\textbf{Lecturer.} A Pd--Si glass ribbon creeps under tension. The readings below are made up for this exercise and rounded as data are. Tensile stress $\sigma$ and strain rate $\dot\epsilon$ have been converted to shear by $\tau=\sigma/\sqrt3$ and $\dot\gamma=\sqrt3\,\dot\epsilon$.

\begin{center}
\begin{tabular}{llll}
Reading & Temperature (K) & Shear stress (MPa) & Value\\
$\eta_1$, frozen & 500 & 10 & 9.0 × 10¹³ Pa s\\
$\eta_2$, frozen & 460 & 10 & 6.2 × 10¹⁴ Pa s\\
$g_a$, frozen & 500 & 120 & 1.52 × 10⁻⁶ s$^{-1}$\\
$g_b$, frozen & 500 & 240 & 4.25 × 10⁻⁶ s$^{-1}$\\
$g_s$, steady & 500 & 240 & 6.0 × 10⁻⁵ s$^{-1}$
\end{tabular}
\end{center}

``Frozen'' means isoconfigurational: all four readings belong to the same free volume. For $g_s$ the load stayed on until the rate was steady. The independent standard errors are 3 \% for each viscosity and 1 \% for each rate; temperatures and stresses are taken as error-free. Find the jump volume, the barrier, the free volume and the number of jumps that annihilate one critical hole.

\textbf{Student.} Four unknowns from a few creep rates? I want to see the model first.

\textbf{Lecturer.} A jumping unit, an atom or a small group, needs a hole of at least the critical volume $v^*$. Hole volumes have the density $p(v)=(\alpha/v_f)e^{-\alpha v/v_f}$, where $v_f$ is the mean free volume per unit and $\alpha$ a geometrical factor. The eligible fraction is therefore $e^{-1/y}$, with $y=v_f/(\alpha v^*)$. A jump shears its volume $\Omega$ by unity, so the stress does work $\tau\Omega$. Half of it lowers the forward barrier $\Delta G$ and half raises the backward one. With attempt frequency $\nu$ and flowing volume fraction $f$,
\begin{equation}
\dot\gamma=2f\nu\,e^{-1/y}e^{-\Delta G/k_BT}\sinh\frac{\tau\Omega}{2k_BT}.
\end{equation}
For $\tau\Omega\ll 2k_BT$ the hyperbolic sine becomes its argument, and
\begin{equation}
\eta=\frac{\tau}{\dot\gamma}=\frac{k_BT}{f\nu\Omega}\exp\left(\frac1y+\frac{\Delta G}{k_BT}\right).
\end{equation}

\textbf{Student.} Then $\Omega$ hides in the prefactor. How do you get it out?

\textbf{Lecturer.} By doubling the stress. Let $x=\tau_a\Omega/(2k_BT_1)$, where $\tau_a$ is the stress for $g_a$. Everything except the hyperbolic sine cancels in the ratio:
\begin{equation}
\frac{g_b}{g_a}=\frac{\sinh 2x}{\sinh x}=2\cosh x,\qquad
\Omega=\frac{2k_BT_1}{\tau_a}\,\mathrm{arcosh}\frac{g_b}{2g_a}.
\end{equation}
Newtonian flow would give a ratio of 2. Ours is 2.80, so $x=$ 0.865 and $\Omega=$ 99.5 \AA$^3$.

\textbf{Student.} The barrier and the free volume both sit in one exponent. You can't separate them.

\textbf{Lecturer.} Not at one temperature. But $y$ is frozen at $y_0$, and I take $\Delta G$, $\Omega$ and $f\nu$ as independent of temperature. Then
\begin{equation}
\Delta G=\frac{k_B\ln[\eta_2T_1/(\eta_1T_2)]}{1/T_2-1/T_1},\qquad
\frac1{y_0}=\ln\frac{f\nu\Omega\,\eta_1}{k_BT_1}-\frac{\Delta G}{k_BT_1}.
\end{equation}
The first gives $\Delta G=$ 1.00 eV. For the second I assume homogeneous flow, $f=$ 1, and an assumed $\nu=$ 10¹³ s$^{-1}$. That gives $1/y_0=$ 20.9.

\textbf{Student.} And if the hyperbolic sine is the wrong shape?

\textbf{Lecturer.} The ratio used only one combination of the two rates, so one check is left. The model predicts $g_a=(\tau_a/\eta_1)(\sinh x)/x=$ 1.51 × 10⁻⁶ s$^{-1}$, which agrees with the reading within the viscosity error.

This check of the hyperbolic sine is plotted as the frozen shear rate against stress at 500 K, with $\eta_1$ and $\Omega$ held fixed, beside the Newtonian line $\tau/\eta_1$. The model curve bends away from the line and at 240 MPa lies a factor of 1.6 above it. Both readings fall close to the curve; since $\Omega$ comes from their ratio, only their common height is tested.

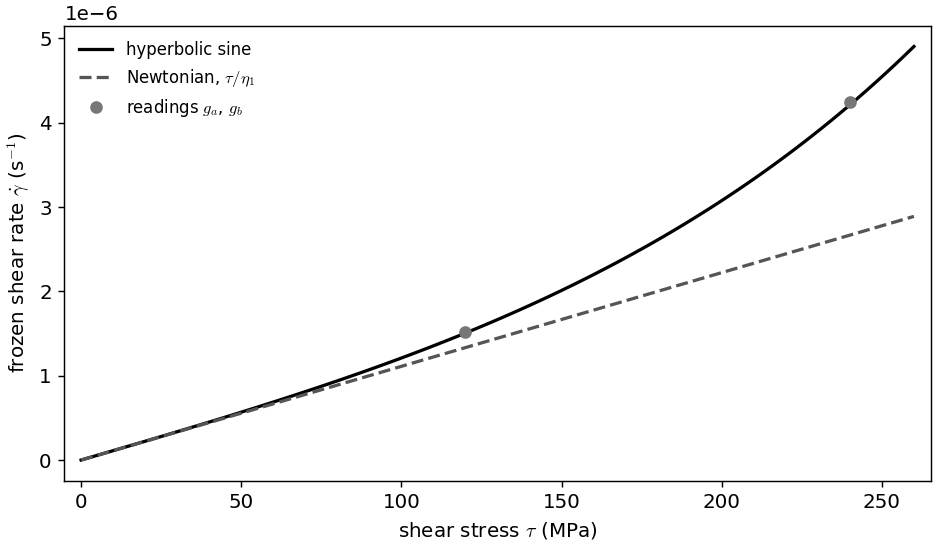

\textbf{Student.} Fine. Where does the steady state come from?

\textbf{Lecturer.} From squeezing a unit of volume $v^*$ into a hole smaller by $u\ll v^*$. Treat the unit as an elastic sphere with the moduli of its isotropic surroundings: shear modulus $\mu$, Poisson ratio $\nu_P$, bulk modulus $K=2\mu(1+\nu_P)/[3(1-2\nu_P)]$. If the hole opens by $w$, the energy is
\begin{equation}
E=\frac{K(u-w)^2}{2v^*}+\frac{2\mu w^2}{3v^*}.
\end{equation}
Its minimum lies at $w=u(1+\nu_P)/[3(1-\nu_P)]$, so
\begin{equation}
E=\frac{S u^2}{v^*},\qquad S=\frac29\,\mu\,\frac{1+\nu_P}{1-\nu_P}.
\end{equation}
This energy reduces the driving work to $\tau\Omega-E$. The model counts creation up to $u_m=\sqrt{\tau\Omega v^*/S}$, where the drive vanishes, and gives the hole density the constant value $p(v^*)$ there. Per unit, free volume is created at the rate
\begin{align}
C_+&=\nu e^{-\Delta G/k_BT}p(v^*)\int_0^{u_m}2u\sinh\frac{\tau\Omega-Su^2/v^*}{2k_BT}\,du\nonumber\\
&=\nu e^{-\Delta G/k_BT}e^{-1/y}\,\frac{2\alpha k_BTv^*}{v_fS}\left[\cosh\frac{\tau\Omega}{2k_BT}-1\right].
\end{align}
The model counts annihilating jumps at the stress-free rate for one direction, $\nu e^{-\Delta G/k_BT}e^{-1/y}$. If $n_D$ of them annihilate a volume $v^*$, the loss is $C_-=\nu e^{-\Delta G/k_BT}e^{-1/y}v^*/n_D$. Setting $C_+=C_-$ gives
\begin{equation}
v_f=\frac{2\alpha k_BTn_D}{S}\left[\cosh\frac{\tau\Omega}{2k_BT}-1\right].
\end{equation}

\textbf{Student.} I have neither $v_f$ nor $\alpha$.

\textbf{Lecturer.} You need only $y$. At equal stress and temperature, the steady and frozen rates differ only through $e^{-1/y}$. At the doubled stress, $\cosh 2x-1=2\sinh^2x$. Hence
\begin{equation}
\frac1{y_s}=\frac1{y_0}-\ln\frac{g_s}{g_b},\qquad
n_D=\frac{y_s\,S\,v^*}{4k_BT_1\sinh^2x}.
\end{equation}
I assume $\mu=$ 35 GPa, $\nu_P=$ 0.4 and $v^*/\Omega=$ 0.8 for the model glass. Then $S=$ 18.1 GPa, $y_s=$ 0.0549 and $n_D=$ 3.01.

\textbf{Student.} A constant hole density? You started from an exponential.

\textbf{Lecturer.} Fair. At $u_m$ the exponential density would be 10 times $p(v^*)$. So $n_D$ is a parameter of the constant-density model, and it carries that premise with it.

\textbf{Student.} Now the errors. Three per cent in, three per cent out?

\textbf{Lecturer.} Let's derive it. Write $\delta_i$ for the fractional error of a reading, with $i=a,b,s$ for the rates and $1,2$ for the viscosities. Differentiating $2\cosh x=g_b/g_a$ gives
\begin{equation}
\frac{\delta\Omega}{\Omega}=\kappa(\delta_b-\delta_a),\qquad \kappa=\frac{\coth x}{x}.
\end{equation}
With $m=T_2/(T_1-T_2)$, the viscosities enter as
\begin{align}
\delta(\Delta G)&=m\,k_BT_1(\delta_2-\delta_1),\\
\delta(1/y_0)&=(m+1)\delta_1-m\delta_2+\kappa(\delta_b-\delta_a).
\end{align}
Here $m=$ 11.5: the short temperature interval amplifies the viscosity errors. For the last parameter, $\delta(1/y_s)=\delta(1/y_0)+\delta_b-\delta_s$. Put this into $n_D$, with $v^*\propto\Omega$:
\begin{align}
\frac{\delta n_D}{n_D}&=A\delta_a-(A+y_s)\delta_b+y_s\delta_s-y_s(m+1)\delta_1+y_sm\delta_2,\\
A&=2\coth^2x-\kappa(1-y_s).\nonumber
\end{align}
Independent errors add in quadrature, each weighted by its coefficient:

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error\\
$\Omega$ (\AA$^3$) & 99.5 & 2.3\\
$\Delta G$ (eV) & 1.00 & 0.02\\
$1/y_0$ & 20.9 & 0.5\\
$n_D$ & 3.01 & 0.14
\end{tabular}
\end{center}

\textbf{Student.} So better viscosities are what I need for $n_D$?

\textbf{Lecturer.} Better frozen rates first. The pair $g_a,g_b$ contributes more to the variance of $n_D$ than the pair $\eta_1,\eta_2$, although each rate has the smaller error.

\textbf{Student.} Your table still leaves out the guessed $\nu$.

\textbf{Lecturer.} It does, because that isn't a reading error. A tenfold $\nu$ leaves $\Omega$ and $\Delta G$ alone, adds $\ln 10$ to both $1/y_0$ and $1/y_s$, and moves $n_D$ to 2.67. The assumed $\mu$ and $v^*/\Omega$ enter $n_D$ as plain factors. The value of $n_D$ is thus conditional on all these choices, that of $y_0$ only on $\nu$ among them; $\Omega$ and $\Delta G$ need none of them.